# Blackbody Zeeman shift of an $s_{1/2}$ hyperfine interval

I consider an atom or ion at rest, in no static field, whose ground state has one unpaired $s$ electron ($S=1/2$) and a nuclear spin $I\ge 1/2$. Spins are dimensionless and units are SI. The electron and proton masses are $m$ and $m_p$, the charge $e$ is positive, $k$ is Boltzmann's constant and $\alpha=e^2/4\pi\varepsilon_0\hbar c$. Within the ground state I take

$$H=\hbar A\,\mathbf I\cdot\mathbf S+\hbar(\gamma_e\mathbf S-\gamma_n\mathbf I)\cdot\mathbf B(t),\qquad \gamma_e=\frac{ge}{2m},\quad \gamma_n=\frac{g_ne}{2m_p},$$

with $A>0$ and $g>0$. The total spin $\mathbf F=\mathbf I+\mathbf S$ labels two levels, $F_\pm=I\pm\tfrac12$, in which $\mathbf I\cdot\mathbf S$ equals $I/2$ and $-(I+1)/2$. Their interval is $\omega_0=2\pi\nu_0=A(I+\tfrac12)$.

The field $\mathbf B$ is that of isotropic, unpolarized radiation at temperature $T$, taken as uniform across the atom. I work to second order in it and keep the terms proportional to the photon occupation number. The temperature-independent vacuum contribution is counted as part of $\omega_0$ and $g$.

## Problem 1. Two moments of the thermal field

Find the spectral density $\rho(\omega)$ defined by $\langle B^2\rangle=\int_0^\infty\rho\,d\omega$. Then evaluate $\langle B^2/\omega^2\rangle\equiv\int_0^\infty\rho\,\omega^{-2}d\omega$ and the mean square electric field $\langle E^2\rangle$.

**Solution.** I start from Planck's energy density,

$$u(\omega)=\frac{\hbar\omega^3}{\pi^2c^3}\,\frac{1}{e^{\hbar\omega/kT}-1}.$$

The electric and magnetic fields each carry half of the energy, so $\langle B^2\rangle/\mu_0=\varepsilon_0\langle E^2\rangle=\int u\,d\omega$ and $\rho=\mu_0u$. By isotropy each Cartesian component carries $\rho/3$, and different components are uncorrelated.

With $x=\hbar\omega/kT$ I need the Bose integrals

$$\int_0^\infty\frac{x\,dx}{e^x-1}=\frac{\pi^2}{6},\qquad \int_0^\infty\frac{x^3\,dx}{e^x-1}=\frac{\pi^4}{15}.$$

They give

$$\left\langle\frac{B^2}{\omega^2}\right\rangle=\frac{\mu_0(kT)^2}{6\hbar c^3},\qquad \langle E^2\rangle=\frac{\pi^2(kT)^4}{15\,\varepsilon_0\hbar^3c^3}.\tag{1}$$

The weight $\omega^{-2}$ lowers the power of temperature from four to two.

## Problem 2. A spin shaken by a fast field

Set $\gamma_n=0$ and suppose that the field frequencies lie far above $\omega_0$. Show that the hyperfine constant is reduced by the factor $1-\langle\theta^2\rangle/3$, where $\theta$ is the angle through which the field turns the electron spin.

**Solution.** I move to the frame that follows the precession of the electron spin. The transformation $U$ obeys $i\dot U=\gamma_e\,\mathbf S\cdot\mathbf B\,U$. It removes the Zeeman term and leaves the Hamiltonian $\hbar A\,\mathbf I\cdot U^\dagger\mathbf SU$.

To first order,

$$U=e^{-i\boldsymbol\theta\cdot\mathbf S},\qquad \boldsymbol\theta(t)=\gamma_e\int^t\mathbf B\,dt',$$

where I choose the integration constant so that $\boldsymbol\theta$ has zero mean. The second-order correction to the rotation vector is proportional to $\int\boldsymbol\theta\times\dot{\boldsymbol\theta}\,dt$. It contains products of different Cartesian components, so its mean vanishes.

The rotated spin is

$$U^\dagger\mathbf SU=\mathbf S+\boldsymbol\theta\times\mathbf S+\tfrac12\,\boldsymbol\theta\times(\boldsymbol\theta\times\mathbf S)+\dots$$

Since the hyperfine motion is slow by assumption, I replace this operator by its average. The linear term drops out. In the quadratic term I use $\boldsymbol\theta\times(\boldsymbol\theta\times\mathbf S)=\boldsymbol\theta(\boldsymbol\theta\cdot\mathbf S)-\theta^2\mathbf S$ and $\langle\theta_i\theta_j\rangle=\delta_{ij}\langle\theta^2\rangle/3$:

$$\langle U^\dagger\mathbf SU\rangle=\left[1+\tfrac12\left(\tfrac13-1\right)\langle\theta^2\rangle\right]\mathbf S=\left(1-\tfrac13\langle\theta^2\rangle\right)\mathbf S.$$

The nucleus therefore couples to a shortened spin. A field component $B_0\cos\omega t$ produces the angle $(\gamma_eB_0/\omega)\sin\omega t$, and different frequencies add in the mean square. The Zeeman shift of the interval is thus

$$\frac{\delta\nu_Z}{\nu_0}=-\frac{\langle\theta^2\rangle}{3},\qquad \langle\theta^2\rangle=\gamma_e^2\left\langle\frac{B^2}{\omega^2}\right\rangle.\tag{2}$$

## Problem 3. The coefficient

Evaluate (2) for an assumed electron factor $g$ = 2.

**Solution.** Now $\gamma_e=e/m$. I insert (1) and use $\mu_0e^2=4\pi\alpha\hbar/c$:

$$\langle\theta^2\rangle=\frac{\mu_0e^2(kT)^2}{6\hbar m^2c^3}=\frac{2\pi\alpha}{3}\left(\frac{kT}{mc^2}\right)^2.$$

Hence

$$\boxed{\frac{\delta\nu_Z}{\nu_0}=-\frac{2\pi\alpha}{9}\left(\frac{kT}{mc^2}\right)^2}\tag{3}$$

At the reference temperature $T_0$ = 300 K the root mean square angle, which is the expansion parameter of Problem 2, is 6.25 × 10⁻⁹ rad. The fractional shift is −1.30 × 10⁻¹⁷ $\times\,(T/T_0)^2$.

The electron density at the nucleus and the nuclear moment enter the interval through $A$. The field multiplies $A$ by a factor that does not depend on it, so both cancel from the fractional shift.

## Problem 4. Strength of the hyperfine transition

To lift the premise of a fast field I need the matrix elements between the two levels. For a state $|F_\pm M\rangle$, find

$$w_\pm=\sum_{i,M'}\left|\langle F_\mp M'|S_i|F_\pm M\rangle\right|^2.$$

**Solution.** Summed over the final states of both levels, the squared elements give $\langle\mathbf S^2\rangle=3/4$. I subtract the part that stays within the initial level. By the projection theorem, $\mathbf S$ acts within $F_\pm$ as $\pm\mathbf F/(2I+1)$, so

$$w_\pm=\frac34-\frac{F_\pm(F_\pm+1)}{(2I+1)^2}.$$

Inserting $F_\pm=I\pm\tfrac12$ gives

$$w_+=\frac{I}{2I+1},\qquad w_-=\frac{I+1}{2I+1},\qquad w_++w_-=1.\tag{4}$$

Neither weight depends on $M$, and their sum does not depend on $I$.

## Problem 5. The shift at any frequency

Derive the shift without assuming $\omega\gg\omega_0$, and include the coupling of the field to the nucleus.

**Solution.** I rewrite the coupling as

$$\hbar\gamma\,\mathbf S\cdot\mathbf B-\hbar\gamma_n\mathbf F\cdot\mathbf B,\qquad \gamma=\gamma_e+\gamma_n.$$

Take a perturbation $\hbar\,Q\,B_i(t)$, with $Q$ a Hermitian operator and $B_i$ oscillating at frequency $\omega$. Second-order perturbation theory, with the absorption and stimulated emission terms added, shifts a state $n$ by

$$\delta E_n=-\hbar\langle B_i^2\rangle\sum_{n'}|\langle n'|Q|n\rangle|^2\,\frac{\omega_{n'n}}{\omega_{n'n}^2-\omega^2},$$

where $\hbar\omega_{n'n}=E_{n'}-E_n$. States of the same level have $\omega_{n'n}=0$ and contribute nothing. The operator $\mathbf F$ has no elements between the two levels, so the term in $\mathbf F\cdot\mathbf B$ drops out and I can put $Q=\gamma S_i$.

For the lower level $\omega_{n'n}=+\omega_0$, and for the upper level $\omega_{n'n}=-\omega_0$. I sum over the three components, each with density $\rho/3$, and take the principal value (P) at resonance:

$$\delta E_\pm=\pm\frac{\hbar\gamma^2w_\pm}{3}\,\mathrm P\!\int_0^\infty\frac{\omega_0\,\rho(\omega)}{\omega_0^2-\omega^2}\,d\omega.$$

All sublevels of one level move together. Taking the difference and using (4), I obtain

$$\frac{\delta\nu_Z}{\nu_0}=-\frac{\gamma^2}{3}\,\mathrm P\!\int_0^\infty\frac{\rho(\omega)}{\omega^2-\omega_0^2}\,d\omega.\tag{5}$$

This holds for every $I\ge1/2$ and every pair of sublevels. Setting $\omega_0=0$ in the denominator and $\gamma_n=0$ recovers (2) by an independent route.

## Problem 6. Finite hyperfine frequency

Evaluate (5) for the Planck spectrum as a function of $y=h\nu_0/kT$.

**Solution.** In the variable $x$, equation (5) becomes

$$\frac{\delta\nu_Z}{\nu_0}=-\frac{2\pi\alpha}{9}\left(\frac g2+\frac{g_nm}{2m_p}\right)^2\left(\frac{kT}{mc^2}\right)^2R(y),\tag{6}$$

$$R(y)=\frac{6}{\pi^2}\,\mathrm P\!\int_0^\infty\frac{x^3\,dx}{(x^2-y^2)(e^x-1)}.$$

I split $x^3/(x^2-y^2)=x+y^2x/(x^2-y^2)$. The first term contributes 1 to $R$. For the second I use Binet's formula for the digamma function $\psi$, valid for $\mathrm{Re}\,a>0$:

$$\int_0^\infty\frac{x\,dx}{(x^2+a^2)(e^x-1)}=\frac12\left[\ln\frac{a}{2\pi}-\frac{\pi}{a}-\psi\!\left(\frac{a}{2\pi}\right)\right].$$

As $a$ approaches $iy$ from the right, the real part of the left side becomes the principal value. On the right, $\pi/a$ becomes imaginary, and $\psi(1+z)=\psi(z)+1/z$ shows that $\psi(z)$ and $\psi(1+z)$ have equal real parts for imaginary $z$. Therefore

$$R(y)=1+\frac{3y^2}{\pi^2}\left[\ln\frac{y}{2\pi}-\mathrm{Re}\,\psi\!\left(1+\frac{iy}{2\pi}\right)\right].\tag{7}$$

For $y\ll1$ I use $\psi(1)=-C$, with $C$ Euler's constant:

$$R\simeq1-\frac{3y^2}{\pi^2}\left(\ln\frac{2\pi}{y}-C\right).$$

The relative correction to (3) is thus of order $y^2\ln y$. For $h\nu_0\ll kT$, $g=2$ and $\gamma_n\ll\gamma_e$, every ion described by my Hamiltonian has the same fractional Zeeman shift.

## Problem 7. The Stark part in a model

Add one $p$ level at an energy $E_p$ above the hyperfine centroid of the ground state. Give it no fine or hyperfine structure, and let the orbital wave function of the ground state be the same in both hyperfine levels. Find the electric shift of the interval for $kT\ll E_p$ and $h\nu_0\ll E_p$.

**Solution.** Let $d^2$ be the squared matrix element of one component of the electric dipole, summed over the $p$ states. The oscillator strength is $f=2mE_pd^2/\hbar^2e^2$.

Because $kT\ll E_p$, I use the static polarizability. A hyperfine level displaced by $\epsilon_\pm$ from the centroid has

$$\chi_\pm=\frac{2d^2}{E_p-\epsilon_\pm}$$

and shifts by $-\tfrac12\chi_\pm\langle E^2\rangle$. With $\epsilon_+-\epsilon_-=h\nu_0$, to first order in $h\nu_0/E_p$,

$$\chi_+-\chi_-=\frac{2d^2h\nu_0}{E_p^2}=\frac{f\hbar^2e^2}{mE_p^3}\,h\nu_0.$$

The upper level is the more polarizable, so the interval shrinks. Inserting $\langle E^2\rangle$ from (1),

$$\frac{\delta\nu_S}{\nu_0}=-\frac{2\pi^3\alpha f}{15}\,\frac{(kT)^4}{mc^2E_p^3}.\tag{8}$$

The two powers of temperature come from the position of the resonance. The magnetic resonance lies below the thermal frequencies, so its response falls as $\omega^{-2}$ and gives $T^2$. The electric resonance lies above them, so its response is flat and gives $T^4$. Equation (8) also retains the atomic parameters $f$ and $E_p$.

Equating (3) and (8) gives the crossover temperature $T_\times$:

$$kT_\times=\sqrt{\frac{5E_p^3}{3\pi^2f\,mc^2}}.\tag{9}$$

## Problem 8. The Hg⁺ standard

Apply the results to the Hg⁺ hyperfine standard at the given frequency $\nu_0$ = 40.5 GHz. Find the Zeeman shift at 300 K, 77 K and 4 K, and compare it with the Stark part.

**Solution.** I assume $g$ = 2 and drop the nuclear Zeeman coupling. By (5), I need no value of the nuclear spin. For the Stark part I assume the round parameters $f$ = 1 and $E_p$ = 7 eV, so the Stark figures and the crossover belong to the model of Problem 7. Equations (6), (7) and (8) give:

| $T$ (K) | $y$ | $R-1$ | $\delta\nu_Z/\nu_0$ | $\delta\nu_S/\nu_0$ (model) |
|---|---|---|---|---|
| 300 | 0.00648 | −8.04 × 10⁻⁵ | −1.30 × 10⁻¹⁷ | −7.69 × 10⁻¹⁷ |
| 77 | 0.0252 | −9.57 × 10⁻⁴ | −8.58 × 10⁻¹⁹ | −3.34 × 10⁻¹⁹ |
| 4 | 0.486 | −0.143 | −1.99 × 10⁻²¹ | −2.43 × 10⁻²⁴ |

The condition $y\ll1$ means that $T$ lies far above $h\nu_0/k$ = 1.94 K. At 4 K the factor $R$ reduces the magnitude of the shift by 14 percent, so there I need (7). At 300 K equation (3) agrees with (6) to better than one part in $10^4$. Restoring the nuclear coupling with an assumed $g_n$ = 1 would raise the magnitude by the fraction 5.4 × 10⁻⁴.

Equation (9) puts the model's crossover at 124 K. The Zeeman part is the larger one in the two cold rows. At 300 K it is 0.17 times the model's Stark part, and the sum of the two fractional shifts has the temperature slope

$$\frac{d}{dT}\frac{\delta\nu_Z+\delta\nu_S}{\nu_0}=\frac{2\,\delta\nu_Z+4\,\delta\nu_S}{\nu_0T},$$

which is −1.1 × 10⁻¹⁸ per kelvin.

Over what range of temperature is the Zeeman part the larger one, and where does the simple form (3) describe it? I plot the magnitudes of (3), (6) and (8) on logarithmic axes for $\nu_0$ = 40.5 GHz, $g$ = 2 and $\gamma_n=0$, with the model's $f$ = 1 and $E_p$ = 7 eV. The $T^4$ Stark line stays below the Zeeman curves up to $T_\times$ = 124 K, and the full Zeeman shift follows the $T^2$ law of (3) until it drops below that line at a few kelvin, as $T$ approaches $h\nu_0/k$ = 1.94 K.

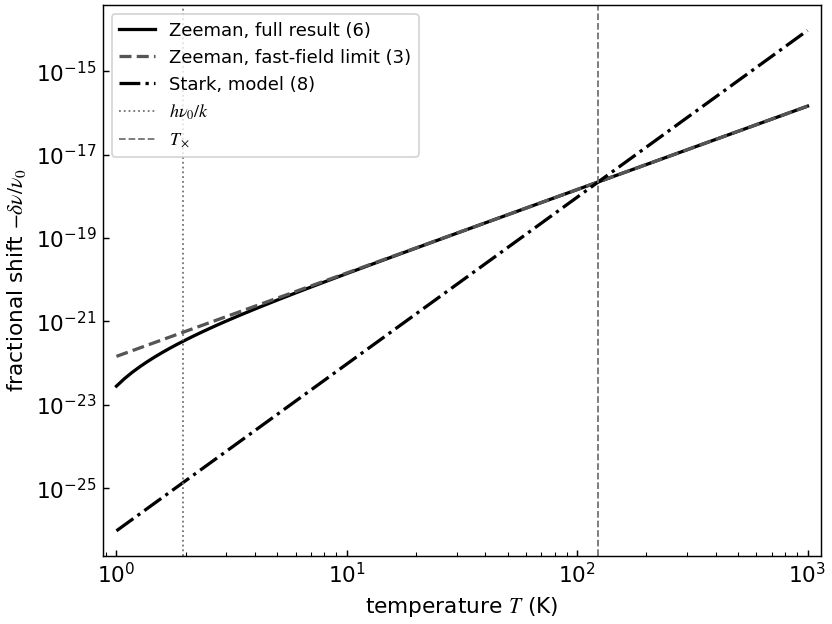

The Zeeman part itself does not depend on $f$ or $E_p$. At 300 K it changes the 40.5 GHz interval of Hg⁺ by the fraction −1.30 × 10⁻¹⁷, which lowers the frequency by 5.28 × 10⁻⁷ Hz.